## Result

A solid M dissolves the gas X₂ as atoms according to Sieverts' law, $x=K_s\,(p/p^\circ)^{1/2}$, and forms the compound $\mathrm{M}_a\mathrm{X}_b$. As long as M stays nearly pure, its largest equilibrium content of X is

$$
x_{\text{sat}}=K_s\,\exp\!\left(\frac{\Delta G_f^\circ}{bRT}\right),
$$

reached at the gas pressure

$$
p_{\text{eq}}=p^\circ\exp\!\left(\frac{2\,\Delta G_f^\circ}{bRT}\right).
$$

Below $p_{\text{eq}}$ the solid solution is stable and follows Sieverts' law. At $p_{\text{eq}}$ it coexists with the compound. Above $p_{\text{eq}}$ M converts to the compound, so a higher pressure does not raise the equilibrium content of M any further.

For a model of silicon in which nitrogen dissolves as single atoms by Sieverts' law, the compound is Si₃N₄, with $a=3$ and $b=4$:

$$
x_{\text{sat}}=K_s\,\exp\!\left(\frac{\Delta G_f^\circ}{4RT}\right),\qquad
p_{\text{eq}}=p^\circ\exp\!\left(\frac{\Delta G_f^\circ}{2RT}\right).
$$

## Conventions and premises

The content $x$ is the number of dissolved X atoms per M atom. The pressure $p$ is the partial pressure of X₂, and $p^\circ$ is the standard pressure. The energy $\Delta G_f^\circ$ belongs to one mole of formula units in the reaction

$$
a\,\mathrm{M(s)}+\tfrac b2\,\mathrm{X_2(g)}\rightarrow \mathrm{M}_a\mathrm{X}_b\mathrm{(s)},
$$

with pure solids and the gas at $p^\circ$, all at the temperature $T$. The same $p^\circ$ enters $K_s$. The premises are:

1. The gas is ideal.
2. The chemical potentials of the condensed phases do not depend on pressure.
3. The compound is pure and has the fixed composition $\mathrm{M}_a\mathrm{X}_b$. No other compound forms.
4. Sieverts' law holds for the solid solution up to the ceiling.
5. M is nearly pure, so its chemical potential is that of pure M, $\mu_M=\mu_M^\circ$. The section on finite dilution replaces this premise by the Gibbs–Duhem equation.

## Proof

**Step 1: the gas.** At constant temperature an ideal gas obeys $d\mu=V_m\,dp=RT\,dp/p$, where $V_m$ is the molar volume. Integration from $p^\circ$ to $p$ gives

$$
\mu_{X_2}=\mu_{X_2}^\circ+RT\ln\frac{p}{p^\circ}.
$$

**Step 2: the reaction.** The Gibbs energy of reaction is the chemical potential of the product minus those of the reactants, each weighted by its coefficient:

$$
\Delta_rG=\mu_C^\circ-a\mu_M^\circ-\frac b2\mu_{X_2}
=\Delta G_f^\circ-\frac b2RT\ln\frac{p}{p^\circ}.
$$

Here $\mu_C^\circ$ is the chemical potential of the compound, and $\Delta G_f^\circ=\mu_C^\circ-a\mu_M^\circ-\tfrac b2\mu_{X_2}^\circ$.

**Step 3: the limiting pressure.** Coexistence of M, compound and gas requires $\Delta_rG=0$. Hence

$$
\ln\frac{p_{\text{eq}}}{p^\circ}=\frac{2\,\Delta G_f^\circ}{bRT}.
$$

Since $\Delta_rG$ falls as $p$ rises, it is positive for $p<p_{\text{eq}}$ and negative for $p>p_{\text{eq}}$. In the first case the compound decomposes into M and gas. In the second case M reacts to form the compound. If the pressure is held above $p_{\text{eq}}$, no M remains at equilibrium. If the amount of gas is limited, the reaction lowers $p$ until either $p_{\text{eq}}$ is reached or M is used up.

**Step 4: the ceiling.** Equilibrium states that contain M therefore have $p\le p_{\text{eq}}$. Sieverts' law makes $x$ an increasing function of $p$, so the maximum lies at $p_{\text{eq}}$:

$$
x_{\text{sat}}=K_s\left(\frac{p_{\text{eq}}}{p^\circ}\right)^{1/2}
=K_s\exp\!\left(\frac12\cdot\frac{2\,\Delta G_f^\circ}{bRT}\right)
=K_s\exp\!\left(\frac{\Delta G_f^\circ}{bRT}\right).
$$

This is the stated result. The factor $b$ in the exponent arises because the formation energy of a formula unit is shared among its $b$ atoms of X.

## Finite dilution

The condition "nearly pure" can be made quantitative. Equilibrium between the gas and the dissolved atoms requires $\mu_X=\tfrac12\mu_{X_2}$. With $p/p^\circ=(x/K_s)^2$ from Sieverts' law,

$$
\mu_X=\tfrac12\mu_{X_2}^\circ+RT\ln\frac{x}{K_s}.
$$

This form is now taken to hold over the whole range of $x$ considered. For one mole of M holding $x$ moles of X, the Gibbs–Duhem equation at constant temperature reads $d\mu_M+x\,d\mu_X=0$; the pressure term is absent by premise 2. Since $d\mu_X=RT\,dx/x$, it follows that $d\mu_M=-RT\,dx$. Integration from pure M gives

$$
\mu_M=\mu_M^\circ-RT\,x .
$$

The dissolved atoms lower the chemical potential of the host. The formation of the compound from the solution, $a\,\mathrm{M}+b\,\mathrm{X(dissolved)}\rightarrow\mathrm{M}_a\mathrm{X}_b$, then has the Gibbs energy

$$
\Delta G(x)=\mu_C^\circ-a\mu_M-b\mu_X
=\Delta G_f^\circ+aRT\,x-bRT\ln\frac{x}{K_s}.
$$

Let $x_*$ be the content at which this vanishes. Division by $bRT$ and exponentiation give

$$
x_*=x_{\text{sat}}\,\exp\!\left(\frac{a\,x_*}{b}\right),
$$

where $x_{\text{sat}}$ still denotes the simple formula. The derivative $d\Delta G/dx=RT(a-b/x)$ is negative for $x<b/a$. In that range $\Delta G(x)$ falls from $+\infty$ and has at most one zero. With the principal branch $W_0$ of the Lambert function, defined by $We^W=z$, this zero is

$$
x_*=-\frac ba\,W_0\!\left(-\frac{a\,x_{\text{sat}}}{b}\right),
\qquad \frac{a\,x_{\text{sat}}}{b}<\frac1e .
$$

Since $W_0(z)=z-z^2+\dots$ for small $z$,

$$
\frac{x_*}{x_{\text{sat}}}=1+\frac{a\,x_{\text{sat}}}{b}+\dots
$$

The simple formula is thus the limit of small $x_{\text{sat}}$, and its leading relative correction is $a\,x_{\text{sat}}/b$.

## Consequences

**The standard pressure cancels.** Let the standard pressure change from $p^\circ$ to $wp^\circ$. Sieverts' law gives the same content if $K_s$ becomes $K_s\,w^{1/2}$. The formation energy becomes $\Delta G_f^\circ-\tfrac b2RT\ln w$, which multiplies the exponential by $w^{-1/2}$. The two factors cancel, so $x_{\text{sat}}$ does not depend on the choice of $p^\circ$. It describes an equilibrium between two solids, in which the gas serves as a reference.

**Driving force for precipitation.** For nearly pure M the term $aRT\,x$ is dropped from $\Delta G(x)$. Inserting $\Delta G_f^\circ=bRT\ln(x_{\text{sat}}/K_s)$ gives

$$
\Delta G(x)=-bRT\ln\frac{x}{x_{\text{sat}}}.
$$

A solid with $x>x_{\text{sat}}$ lowers its Gibbs energy by precipitating the compound, even without contact to the gas.

**Temperature dependence.** Define the Gibbs energy of solution per mole of X atoms by $\Delta G_s^\circ=-RT\ln K_s$, and let $\Delta H_s^\circ$ and $\Delta H_f^\circ$ be the enthalpies that belong to $\Delta G_s^\circ$ and $\Delta G_f^\circ$. Then

$$
\ln x_{\text{sat}}=-\frac{1}{R}\left(\frac{\Delta G_s^\circ}{T}-\frac{\Delta G_f^\circ}{bT}\right).
$$

The Gibbs–Helmholtz equation, $d(\Delta G^\circ/T)/d(1/T)=\Delta H^\circ$ at fixed $p^\circ$, yields

$$
\frac{d\ln x_{\text{sat}}}{d(1/T)}=-\frac{1}{R}\left(\Delta H_s^\circ-\frac{\Delta H_f^\circ}{b}\right).
$$

The ceiling rises with temperature if $\Delta H_s^\circ>\Delta H_f^\circ/b$. The solubility at fixed pressure rises with temperature if $\Delta H_s^\circ>0$. For $\Delta H_f^\circ/b<\Delta H_s^\circ<0$ the two therefore move in opposite directions: heating lowers the content at a fixed pressure below $p_{\text{eq}}$ and raises the ceiling.

## Numerical illustration: nitrogen in a model of silicon

Consider the model of silicon with nitrogen dissolved as single atoms, in nitrogen gas at 1600 K, with $p^\circ$ equal to 100 kPa. The model uses an assumed Sieverts constant $K_s$ of 5 × 10⁻⁶, an assumed formation energy $\Delta G_f^\circ$ of −220 kJ per mole of Si₃N₄, and an assumed density of 5 × 10²² host atoms per cm³. The results below are those of this model.

The exponent of the ceiling, $\Delta G_f^\circ/(4RT)$, is −4.13. The limiting pressure and the ceiling follow:

- limiting pressure $p_{\text{eq}}$: 25.6 Pa
- ceiling $x_{\text{sat}}$: 8.01 × 10⁻⁸ nitrogen atoms per silicon atom
- nitrogen concentration at the ceiling: 4.00 × 10¹⁵ cm⁻³

The leading relative correction for finite dilution, $3x_{\text{sat}}/4$, is 6.00 × 10⁻⁸.

Two nitrogen pressures, one on each side of $p_{\text{eq}}$, show the change of regime. The second column is Sieverts' law evaluated at the given pressure, and the third is $\Delta_rG$ per mole of Si₃N₄.

| $p$ (Pa) | $K_s(p/p^\circ)^{1/2}$ | $\Delta_rG$ (kJ/mol) | Stable solid at this pressure |
|---|---|---|---|
| 10 | 5.00 × 10⁻⁸ | 25.1 | silicon with dissolved nitrogen |
| 100 | 1.58 × 10⁻⁷ | −36.2 | Si₃N₄ |

At 10 Pa the value from Sieverts' law is the equilibrium content. At 100 Pa it exceeds the ceiling and describes a supersaturated solid, which lowers its Gibbs energy by forming the nitride. Silicon that coexists with the nitride at equilibrium holds 8.01 × 10⁻⁸ nitrogen atoms per silicon atom.

Step 4 of the proof, which places the ceiling where Sieverts' law reaches $p_{\text{eq}}$, is plotted here for the silicon model at 1600 K, with $K_s$ fixed at 5 × 10⁻⁶ and $\Delta G_f^\circ$ at −220 kJ/mol. The curve meets the ceiling at $p_{\text{eq}}$: to the left it gives the equilibrium content, and to the right it lies above the ceiling and describes supersaturated silicon. The two pressures of the table fall on opposite sides of this crossing.

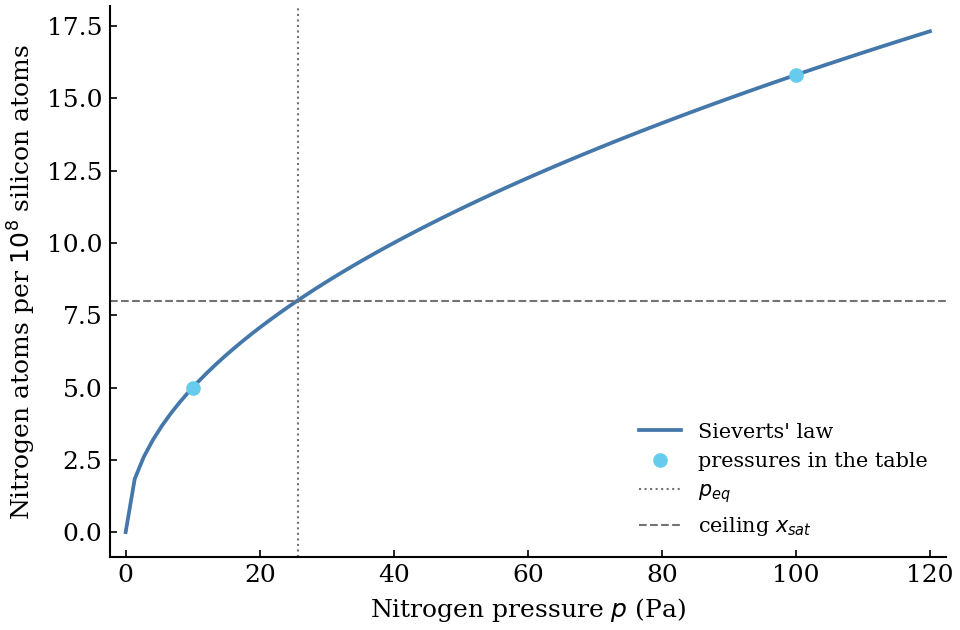

